\appendix
\section{Current crowding at the entrance of a solder bump}

\subsection{Problem}

An Al pad lies on a SnPb bump. In a two-dimensional model the pad fills $0<y<h$, $x<b$, and the bump fills $0<x<b$, $y<0$; both have the depth $w$ normal to the $xy$ plane. A steady current $I$ enters along the pad from $x\to-\infty$ and leaves through the bump toward $y\to-\infty$. All free surfaces are insulating. The underside of the pad ($y=0$, $x<0$) and the side wall of the bump ($x=0$, $y<0$) meet at the origin, the entrance corner, and $r$ is the distance from it. The data are $I=600$~mA, $h=3~\mu$m, $b=90~\mu$m and $w=50~\mu$m.

Both metals are taken as isothermal, isotropic and ohmic, with uniform conductivities $\sigma_1$ in the pad and $\sigma_2$ in the bump, and their interface has no resistance. The ratio $\kappa=\sigma_1/\sigma_2$ is an assumed parameter, and all results belong to this model. The rounding of the corner, of radius $r_c=0.5~\mu$m, is represented by a cut-off: the boundaries are kept sharp, and the corner current density is defined as the value at $r=r_c$.

\begin{enumerate}
\item[(a)] Find how the current density varies with $r$ in a uniform wedge of interior angle $a$, with both faces insulating and with one face an equipotential.
\item[(b)] Find the exponent at the corner between pad and bump for any $\kappa$, and evaluate it for the assumed value $\kappa=5$.
\item[(c)] Find the current density at the cut-off for equal conductivities, $\kappa=1$.
\item[(d)] Repeat this for an equipotential bump, $\kappa\to0$, with pad and contact extended to $x\to+\infty$. What fraction of the current enters the bump within $r_c$ of the edge?
\end{enumerate}

\subsection{Solution}

\paragraph{(a) Uniform wedge.}
Ohm's law $\mathbf{j}=-\sigma\nabla\phi$ and charge conservation $\nabla\cdot\mathbf{j}=0$ give Laplace's equation for the potential $\phi$. With the angle $\vartheta$ measured from an insulating face,
\begin{equation}
\frac{1}{r}\frac{\partial}{\partial r}\left(r\frac{\partial\phi}{\partial r}\right)+\frac{1}{r^2}\frac{\partial^2\phi}{\partial\vartheta^2}=0 .
\end{equation}
The separated solutions with $\partial\phi/\partial\vartheta=0$ at $\vartheta=0$, and the magnitudes of their current densities, are
\begin{equation}
\phi=Ar^{\lambda}\cos\lambda\vartheta ,\qquad
j=\sigma|A|\lambda\,r^{\lambda-1}.
\label{eq:mode}
\end{equation}
We require finite Joule heat near the corner. The heat is proportional to $\int j^2r\,dr$, so this condition selects $\lambda>0$ and excludes the solution $\ln r$; an added constant carries no current.

If the face $\vartheta=a$ is insulating, $\sin\lambda a=0$ and $\lambda=n\pi/a$ with $n=1,2,\dots$ If it is the equipotential $\phi=0$, then $\cos\lambda a=0$ and $\lambda=(n-\tfrac12)\pi/a$. Provided that its amplitude does not vanish, the term with $n=1$ dominates as $r\to0$:
\begin{equation}
j\propto
\begin{cases}
r^{\pi/a-1}, & \text{both faces insulating},\\
r^{\pi/(2a)-1}, & \text{one face an equipotential}.
\end{cases}
\label{eq:wedge}
\end{equation}
The current density diverges for $a>\pi$ in the first case and for $a>\pi/2$ in the second. An insulated corner with $a=3\pi/2$ gives $r^{-1/3}$, and a flat contact edge, $a=\pi$, gives $r^{-1/2}$.

\paragraph{(b) Corner of two metals.}
Let $\theta$ be the angle from the positive $x$ axis, so that the pad occupies $0<\theta<\pi$ and the bump $-\pi/2<\theta<0$. Solutions of the form (\ref{eq:mode}) that pass no current through the two free faces are
\begin{equation}
\phi_1=A_1r^{\lambda}\cos[\lambda(\pi-\theta)],\qquad
\phi_2=A_2r^{\lambda}\cos[\lambda(\theta+\pi/2)] .
\end{equation}
Continuity of the potential and of the normal current at $\theta=0$ requires
\begin{equation}
A_1\cos\lambda\pi-A_2\cos\frac{\lambda\pi}{2}=0,\qquad
\kappa A_1\sin\lambda\pi+A_2\sin\frac{\lambda\pi}{2}=0 .
\label{eq:match}
\end{equation}
The determinant of this system is $\sin(\lambda\pi/2)\,[\kappa+(1+\kappa)\cos\lambda\pi]$, and its smallest positive zero is
\begin{equation}
\lambda=\frac{1}{\pi}\arccos\left(-\frac{\kappa}{1+\kappa}\right).
\label{eq:lambda}
\end{equation}
For $\kappa=1$ this gives $\lambda=2/3$, the insulated corner of Eq.~(\ref{eq:wedge}), and for $\kappa\to0$ it gives $\lambda=1/2$, the flat contact edge. For $\kappa\to\infty$ the exponent $\lambda-1$ tends to zero.

By Eqs.~(\ref{eq:mode}) and (\ref{eq:match}), the leading terms $j_2$ in the bump and $j_1$ in the pad have, at equal $r$, the ratio
\begin{equation}
\frac{j_2}{j_1}=\frac{|A_2|}{\kappa|A_1|}=2\cos\frac{\lambda\pi}{2}=\sqrt{\frac{2}{1+\kappa}} .
\end{equation}
For $\kappa=5$ we obtain $\lambda=0.814$, hence $j\propto r^{-0.186}$, and $j_2/j_1=0.577$. Halving the cut-off radius multiplies the leading term by $2^{1-\lambda}$, which is 1.14 for this ratio, 1.26 for $\kappa=1$ and 1.41 for $\kappa\to0$.

\paragraph{(c) Equal conductivities.}
Far from the corner the current densities in the pad and in the bump are
\begin{equation}
\begin{aligned}
j_0&=\frac{I}{wh}=\frac{600~\mathrm{mA}}{(50~\mu\mathrm{m})(3~\mu\mathrm{m})}=4~\mathrm{mA}/\mu\mathrm{m}^2,\\
j_b&=\frac{I}{wb}=0.133~\mathrm{mA}/\mu\mathrm{m}^2 .
\end{aligned}
\end{equation}
Put $z=x+iy$ and let $\Omega=-\sigma\phi+i\psi$ be the analytic complex potential, so that $q=d\Omega/dz=j_x-ij_y$ and $j=|q|$. The stream function $\psi$ is constant along an insulating face.

The conductor is an L-shaped polygon. The Schwarz--Christoffel map from the upper half of a $\zeta$ plane, with the far pad at $\zeta=0$, the entrance corner at $\zeta=1$, the far bump at $\zeta=\infty$ and the outer corner $z=b+ih$ at $\zeta=-1/\beta^2$, obeys
\begin{equation}
\frac{dz}{d\zeta}=\frac{h}{\pi}\frac{u}{\zeta},\qquad
u=\left(\frac{1-\zeta}{1+\beta^2\zeta}\right)^{1/2},
\label{eq:map}
\end{equation}
with $u>0$ on $0<\zeta<1$. A small semicircle about $\zeta=0$, from positive to negative $\zeta$, changes $z$ by $ih$, the pad thickness. A large one changes $z$ by $h/\beta$, which fixes $\beta=h/b=0.0333$.

The potential $\Omega=(j_0h/\pi)\ln\zeta$ has constant $\psi$ on each half of the real axis, and the two values differ by $j_0h=I/w$. It therefore satisfies the boundary conditions, and division of $d\Omega/d\zeta$ by Eq.~(\ref{eq:map}) gives $q=j_0/u$. Substituting $\zeta=(1-u^2)/(1+\beta^2u^2)$ in Eq.~(\ref{eq:map}) and integrating from the corner, where $u=0$, yields
\begin{equation}
z=-\frac{2h}{\pi}\left[\operatorname{artanh}u-\frac{\arctan\beta u}{\beta}\right].
\label{eq:z}
\end{equation}
For small $u$ the bracket tends to $(1+\beta^2)u^3/3$. Eliminating $|u|=j_0/j$ gives the leading term with its amplitude,
\begin{equation}
j\simeq j_0\left[\frac{2(1+\beta^2)h}{3\pi r}\right]^{1/3}.
\label{eq:third}
\end{equation}
At the cut-off, $h/r_c=6$, and this term is
\begin{equation}
j(r_c)\simeq 1.08\times 4~\mathrm{mA}/\mu\mathrm{m}^2=4.34~\mathrm{mA}/\mu\mathrm{m}^2 .
\end{equation}

The full solution on the two faces follows from Eq.~(\ref{eq:z}). On the underside of the pad $u$ is real, and $z=-r_c$ has the root $u=0.778$, so that $j=5.14~\mathrm{mA}/\mu\mathrm{m}^2$. On the side wall $u=-iv$ with $0<v<1/\beta$, and
\begin{equation}
r=\frac{2h}{\pi}\left[\frac{\operatorname{artanh}\beta v}{\beta}-\arctan v\right].
\end{equation}
At $r=r_c$ the root is $v=1.09$, so that $j=j_0/v=3.67~\mathrm{mA}/\mu\mathrm{m}^2$. The leading term lies between these two values. The current density on the side wall at the cut-off is 27.5 times the mean value $j_b$ in the bump.

The comparison of the leading term with the full solution on the two faces is plotted against the distance $r$ from the corner, for $\kappa=1$, $h=3~\mu$m, $b=90~\mu$m and $j_0=4~\mathrm{mA}/\mu\mathrm{m}^2$. The leading term of Eq.~(\ref{eq:third}) lies between the two boundary values, which approach it as $r$ decreases. Beyond the cut-off the current density on the underside of the pad levels off at $j_0$, while that on the side wall keeps falling as the current spreads into the bump.

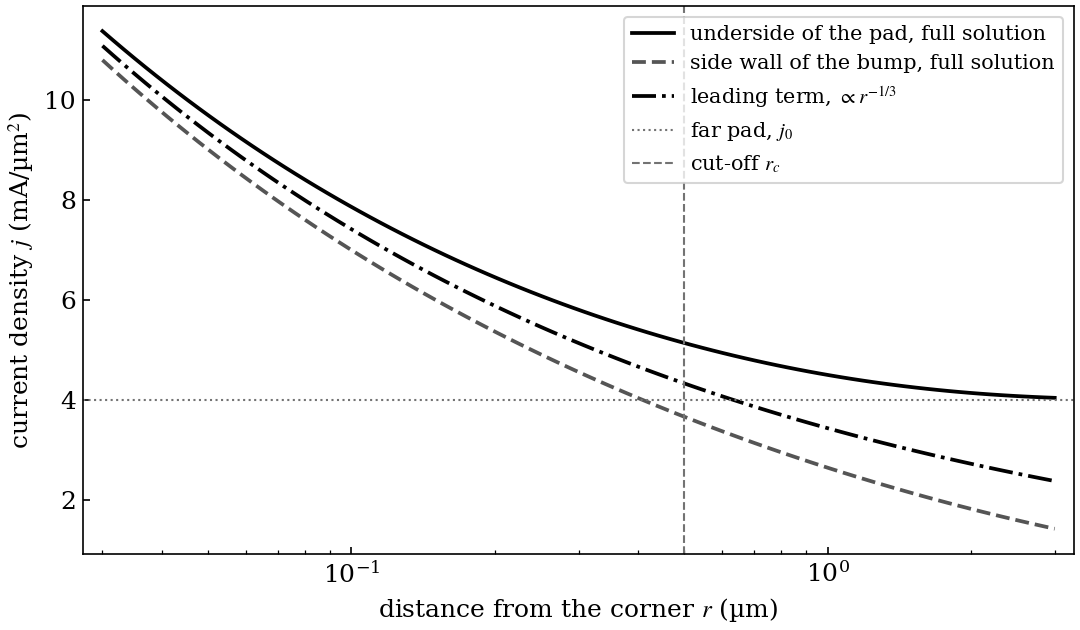

\paragraph{(d) Equipotential bump.}
The pad is now the strip $0<y<h$, with constant potential on $y=0$, $x>0$. Consider the function
\begin{equation}
q=\frac{j_0}{\sqrt{1-e^{\pi z/h}}},
\label{eq:strip}
\end{equation}
with the root that tends to $1$ as $x\to-\infty$. It is analytic in the strip and vanishes as $x\to+\infty$. It is real on the top face and on the underside, so that $j_y=0$ there. On the contact it is imaginary, so that $j_x=0$ and the potential is constant. It thus meets all boundary conditions, and expansion about $z=0$ gives
\begin{equation}
j\simeq j_0\left(\frac{h}{\pi r}\right)^{1/2}.
\label{eq:half}
\end{equation}
Equations~(\ref{eq:third}) and (\ref{eq:half}) have the exponents of Eq.~(\ref{eq:wedge}), with nonzero amplitudes. At the cut-off the leading term in the pad is now
\begin{equation}
j(r_c)\simeq 1.38\times 4~\mathrm{mA}/\mu\mathrm{m}^2=5.53~\mathrm{mA}/\mu\mathrm{m}^2 ,
\end{equation}
which is 1.27 times that for equal conductivities. It lies between the two boundary values from Eq.~(\ref{eq:strip}),
\begin{equation}
\begin{aligned}
\text{underside:}\quad j&=j_0\left(1-e^{-\pi r_c/h}\right)^{-1/2}=6.27~\mathrm{mA}/\mu\mathrm{m}^2,\\
\text{contact:}\quad j&=j_0\left(e^{\pi r_c/h}-1\right)^{-1/2}=4.82~\mathrm{mA}/\mu\mathrm{m}^2 .
\end{aligned}
\end{equation}
The fraction of the current that crosses the contact between the edge and the point $x$ is
\begin{equation}
f(x)=\frac{1}{h}\int_0^x\frac{dx'}{\sqrt{e^{\pi x'/h}-1}}=\frac{2}{\pi}\arccos e^{-\pi x/(2h)} .
\end{equation}
It tends to $1$ as $x\to\infty$, as charge conservation requires. At the cut-off $f(r_c)=0.441$, so that 265~mA of the 600~mA enter the equipotential bump within $0.5~\mu$m of its edge.